# Does a frozen field make plasma oscillations grow in ensemble Monte Carlo, and can collisions stop it?

**Question.** I model an n-type InGaAs contact doped to 10¹⁸ cm$^{-3}$ by ensemble Monte Carlo. At the start of each step I solve Poisson's equation from the carrier positions. I then hold the field fixed for a time $\Delta t$, and within that time the carriers fly and scatter without any time-integration error. Can a plasma oscillation still grow? If so, how short must $\Delta t$ be for scattering to suppress it? I am choosing between 2 fs and 10 fs.

---

## Answer

Yes, it can grow. Let $\omega_p$ be the plasma frequency and $\nu$ the relaxation rate of the mean velocity.

- Without collisions, a cold plasma oscillation grows per step by the factor
$$\sqrt{1+\tfrac12(\omega_p\Delta t)^2}\qquad\text{for }0<\omega_p\Delta t<4 .$$
- With collisions, and with $\nu\Delta t$ and $\omega_p\Delta t$ small, the stability limit is
$$\Delta t<\frac{2\nu}{\omega_p^2}.$$

The trajectories are exact, but the force on them is out of date. Below are two derivations, one from the eigenvalues of the step and one from its energy balance.

### The model

Let carriers of charge $q$, effective mass $m$ and uniform density $n$ move along $x$ against a fixed neutralising background of permittivity $\varepsilon$. Let $\xi$ be their small mean displacement and $v$ their mean velocity. To first order the density changes by $-n\,\partial\xi/\partial x$. For a plane-wave disturbance without an added uniform field, Gauss's law then gives

$$E=-\frac{qn\xi}{\varepsilon},\qquad \frac{qE}{m}=-\omega_p^2\xi,\qquad \omega_p^2=\frac{nq^2}{\varepsilon m}.$$

"Cold" means that the pressure force is dropped. Collisions occur at a constant rate $\nu$, and each one leaves a velocity distribution of zero mean. Averaged over the ensemble, the flight from step $k$ to step $k+1$ obeys

$$\dot\xi=v,\qquad \dot v=-\omega_p^2\xi_k-\nu v .$$

The force contains $\xi_k$, the displacement at the start of the step, and not the current $\xi$. I write $h=\Delta t$, $\theta=\omega_p h$ and $y=\nu h$.

## Derivation 1: eigenvalues of one step

**Solve the flight.** At a time $\tau$ after the start of the step,

$$v(\tau)=v_k e^{-\nu\tau}-\omega_p^2\xi_k\,\frac{1-e^{-\nu\tau}}{\nu}.$$

Integrate this once more to get the displacement, and use the scaled velocity $u=v/\omega_p$. With

$$g=e^{-y},\qquad a=\frac{1-g}{y},\qquad b=\frac{y-1+g}{y^2},$$

the full step is

$$\begin{pmatrix}\xi_{k+1}\\u_{k+1}\end{pmatrix}=
\begin{pmatrix}1-\theta^2 b&\theta a\\-\theta a&g\end{pmatrix}
\begin{pmatrix}\xi_k\\u_k\end{pmatrix}.$$

Its eigenvalues solve $\lambda^2-T\lambda+D=0$, where

$$T=1+g-\theta^2b,\qquad D=g(1-\theta^2b)+\theta^2a^2 .$$

**Without collisions.** As $y\to0$, $g\to1$, $a\to1$ and $b\to\tfrac12$. Hence

$$T=2-\frac{\theta^2}{2},\qquad D=1+\frac{\theta^2}{2},\qquad T^2-4D=\frac{\theta^2(\theta^2-16)}{4}.$$

For $0<\theta<4$ the discriminant is negative, so the eigenvalues are a complex-conjugate pair with $|\lambda|^2=D$. The growth factor is therefore $|\lambda|=\sqrt{1+\theta^2/2}$. It exceeds 1 however short the step is.

**With collisions.** Both roots of a real quadratic $P(\lambda)=\lambda^2-T\lambda+D$ lie inside the unit circle if and only if $P(1)>0$, $P(-1)>0$ and $D<1$ (the Schur–Cohn conditions). The first holds for every $\theta,y>0$:

$$P(1)=\theta^2\left[a^2+b(1-g)\right]>0 .$$

For the second, $b\le\tfrac12$ and $g\le1$ give

$$P(-1)=2(1+g)-\theta^2\left[b(1+g)-a^2\right]>2-\theta^2,$$

which is positive for $\theta<\sqrt2$. In that range stability is decided by $D<1$. Substituting $a$ and $b$,

$$1-D=(1-g)-\theta^2\,\frac{1-g-gy}{y^2}.$$

Thus $D<1$ is equivalent to

$$\theta^2<\frac{y^2(e^y-1)}{e^y-1-y}=2y\,[1+O(y)] .$$

To leading order this reads $\omega_p^2h^2<2\nu h$, that is, $h<2\nu/\omega_p^2$.

**The threshold before expansion.** Dividing by $y^2$ and inverting puts the condition $D<1$ in the form

$$1-\frac{y}{e^y-1}<\frac{\nu^2}{\omega_p^2}.$$

Since $(e^y-1)/y=\int_0^1e^{ys}\,ds$ increases with $y$ from 1 without bound, the left side increases with the step from 0 towards 1. For $\nu<\omega_p$ there is then exactly one crossing, and I use it in the numerical example.

## Derivation 2: energy balance of one step

This route needs neither the solution of the flight with collisions nor any eigenvalue. Define the energy of the mean motion per unit mass,

$$\mathcal E=\tfrac12v^2+\tfrac12\omega_p^2\xi^2,$$

and let $\Delta\xi=\xi_{k+1}-\xi_k$.

**What freezing the field does.** Multiply $\dot v=-\omega_p^2\xi_k-\nu v$ by $v$ and integrate over the step. The kinetic part changes by

$$-\omega_p^2\xi_k\Delta\xi-\nu\int_0^h v^2\,d\tau .$$

The potential part changes by

$$\tfrac12\omega_p^2(\xi_{k+1}^2-\xi_k^2)=\omega_p^2\xi_k\Delta\xi+\tfrac12\omega_p^2(\Delta\xi)^2 .$$

The terms linear in $\Delta\xi$ cancel in the sum:

$$\boxed{\;\Delta\mathcal E=\tfrac12\omega_p^2(\Delta\xi)^2-\nu\int_0^h v^2\,d\tau\;}$$

The first term is the energy put in by the outdated force, and it is never negative. The second is the loss to collisions.

**Without collisions.** To turn this gain into a growth factor, add a cross term to twice the energy:

$$G=v^2+\omega_p^2\xi^2-\tfrac12\omega_p^2h\,\xi v .$$

Now $\Delta\xi=hv_k-\tfrac12\theta^2\xi_k$ and $v_{k+1}=v_k-\omega_p^2h\xi_k$. The change in $\xi v$ is

$$-\omega_p^2h\,\xi_k^2+v_k\Delta\xi-\omega_p^2h\,\xi_k\Delta\xi .$$

Together with $2\Delta\mathcal E=\omega_p^2(\Delta\xi)^2$ this gives

$$\Delta G=\omega_p^2\left[\Delta\xi\left(\Delta\xi-\tfrac12hv_k+\tfrac12\theta^2\xi_k\right)+\tfrac12\theta^2\xi_k^2\right].$$

The inner bracket equals $\tfrac12hv_k$. Inserting $\Delta\xi$ once more,

$$\Delta G=\tfrac12\theta^2\left[v_k^2+\omega_p^2\xi_k^2-\tfrac12\omega_p^2h\,\xi_kv_k\right]=\tfrac12\theta^2G_k .$$

So $G_{k+1}=(1+\theta^2/2)\,G_k$. The quadratic form $G$ is positive definite when $(\tfrac12\omega_p^2h)^2<4\omega_p^2$, which means $\theta<4$. In that range $\sqrt G$ is a valid measure of amplitude, and it grows by $\sqrt{1+\theta^2/2}$ in each step.

**With collisions: below the limit the motion decays.** The Cauchy–Schwarz inequality gives $(\Delta\xi)^2\le h\int_0^hv^2\,d\tau$. Therefore

$$\Delta\mathcal E\le\left(\tfrac12\omega_p^2h-\nu\right)\int_0^hv^2\,d\tau .$$

If $h<2\nu/\omega_p^2$, the bracket is negative. The integral vanishes only if $v=0$ throughout the step, which also requires $\xi_k=0$. Every nonzero state therefore loses energy. Because the step is linear, the ratio $\mathcal E_{k+1}/\mathcal E_k$ depends continuously on the direction of the state in the $(\xi,u)$ plane. Its maximum over all directions is thus below 1, and the decay is at least geometric. This half of the argument did not use small $\nu h$ or small $\omega_ph$.

**With collisions: above the limit the motion grows.** Let $\bar v=\Delta\xi/h$ be the mean of $v$ over the step. Splitting $v$ into $\bar v$ and the remainder turns the boxed balance into

$$\Delta\mathcal E=\left(\tfrac12\omega_p^2h-\nu\right)\frac{(\Delta\xi)^2}{h}-\nu\int_0^h(v-\bar v)^2\,d\tau .$$

Take $h=(1+\delta)\,2\nu/\omega_p^2$ with a fixed $\delta>0$, and let $\theta$ be small. Then:

1. $y=\theta^2/[2(1+\delta)]$, so each step differs from a rotation by the angle $\theta$ in the $(\xi,u)$ plane by $O(\theta^2)$.
2. Over the roughly $2\pi/\theta$ steps of one period, the motion departs from a harmonic oscillation by a relative amount $O(\theta)$. The average of $(\Delta\xi/h)^2$ is then $\mathcal E[1+O(\theta)]$, because kinetic and potential energy have equal averages.
3. Within a step $v$ changes by $O(\theta\sqrt{\mathcal E})$, so the last integral contributes $O(y\theta^2\mathcal E)=O(\theta^4\mathcal E)$.

The average energy change per step is

$$\langle\Delta\mathcal E\rangle=\left(\tfrac12\theta^2-y\right)\mathcal E\,[1+O(\theta)]=\delta\,y\,\mathcal E\,[1+O(\theta)] .$$

This is positive for sufficiently small $\theta$, so the oscillation gains energy in every period. The value $2\nu/\omega_p^2$ is therefore the limit itself in the small-step regime, and not merely a safe bound.

## Numbers for your contact

For a model contact I take an assumed relative permittivity of 14, an assumed effective mass of 0.05 free-electron masses and an assumed relaxation rate of 10¹³ s$^{-1}$. The results belong to this model. At your doping they are:

- plasma frequency: $\omega_p$ = 6.74 × 10¹³ s$^{-1}$
- small-step limit: $2\nu/\omega_p^2$ = 4.40 fs
- threshold from $D=1$ without expansion: 4.43 fs

For your two steps, the amplitude factors per step are:

| $\Delta t$ (fs) | $\omega_p\Delta t$ | $\nu\Delta t$ | without collisions | with collisions |
|---:|---:|---:|---:|---:|
| 2 | 0.135 | 0.0200 | 1.005 | 0.9946 |
| 10 | 0.674 | 0.100 | 1.108 | 1.057 |

The last column is $\sqrt D$, since the eigenvalues are complex in both rows. The shorter step is stable with collisions and the longer one is not. Without collisions, both grow.

The plot below shows the growth rate $\ln|\lambda|/\Delta t$ of the amplitude against the time step, with the doping, permittivity and effective mass of the model contact held fixed, for $\nu=0$ and for $\nu$ = 10¹³ s$^{-1}$. Without collisions the rate is positive at every step shown, whereas with collisions it is negative for short steps and changes sign at 4.43 fs.

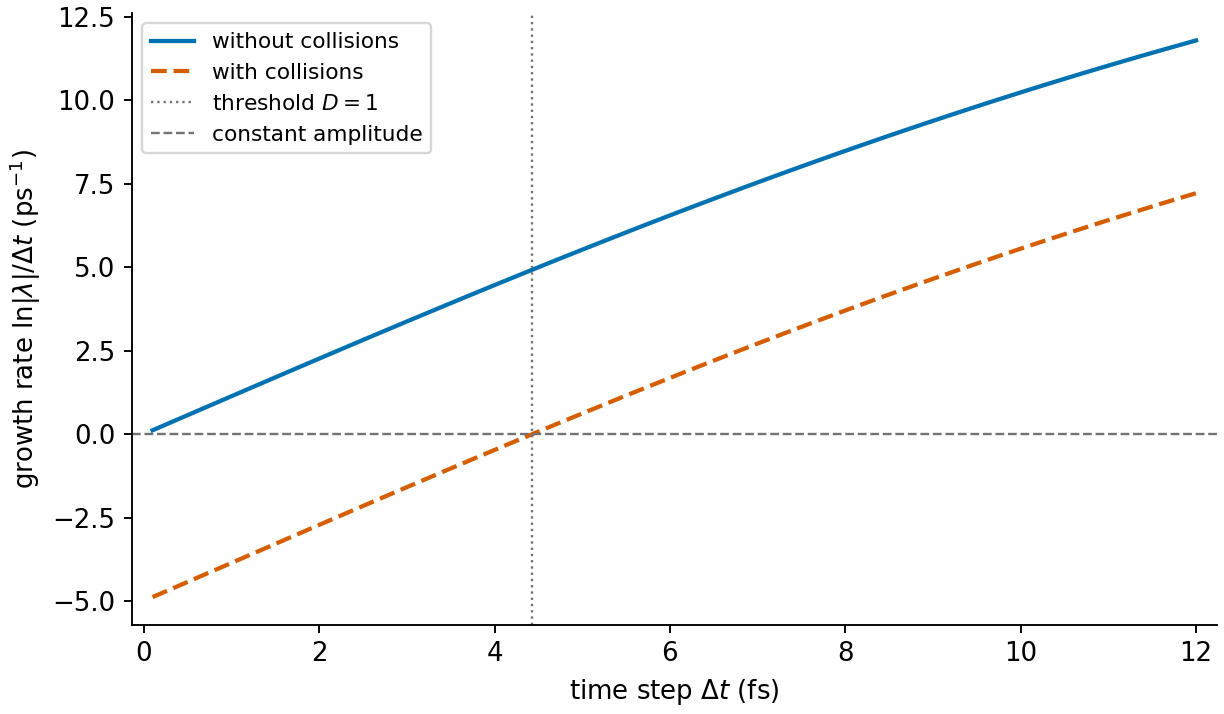

## What each route assumes

**Both routes** assume small displacements, uniform density, a fixed background, no pressure force and no spatial error in the field. The field is computed from the positions at the start of the step. The equations describe ensemble means, with a constant $\nu$ and collisions that leave zero mean velocity.

**Derivation 1** assumes a linear step with constant coefficients, so that eigenvalues decide stability. Reducing the collisional test to $D<1$ uses $\omega_p\Delta t<\sqrt2$. Replacing that test by $\Delta t<2\nu/\omega_p^2$ uses small $\nu\Delta t$.

**Derivation 2** assumes a restoring force linear in $\xi$, so that the potential energy is quadratic. Decay below the limit needs no small-step assumption. Growth just above it uses small $\omega_p\Delta t$ at a fixed ratio of $\Delta t$ to $2\nu/\omega_p^2$, which makes $\nu\Delta t$ small as well.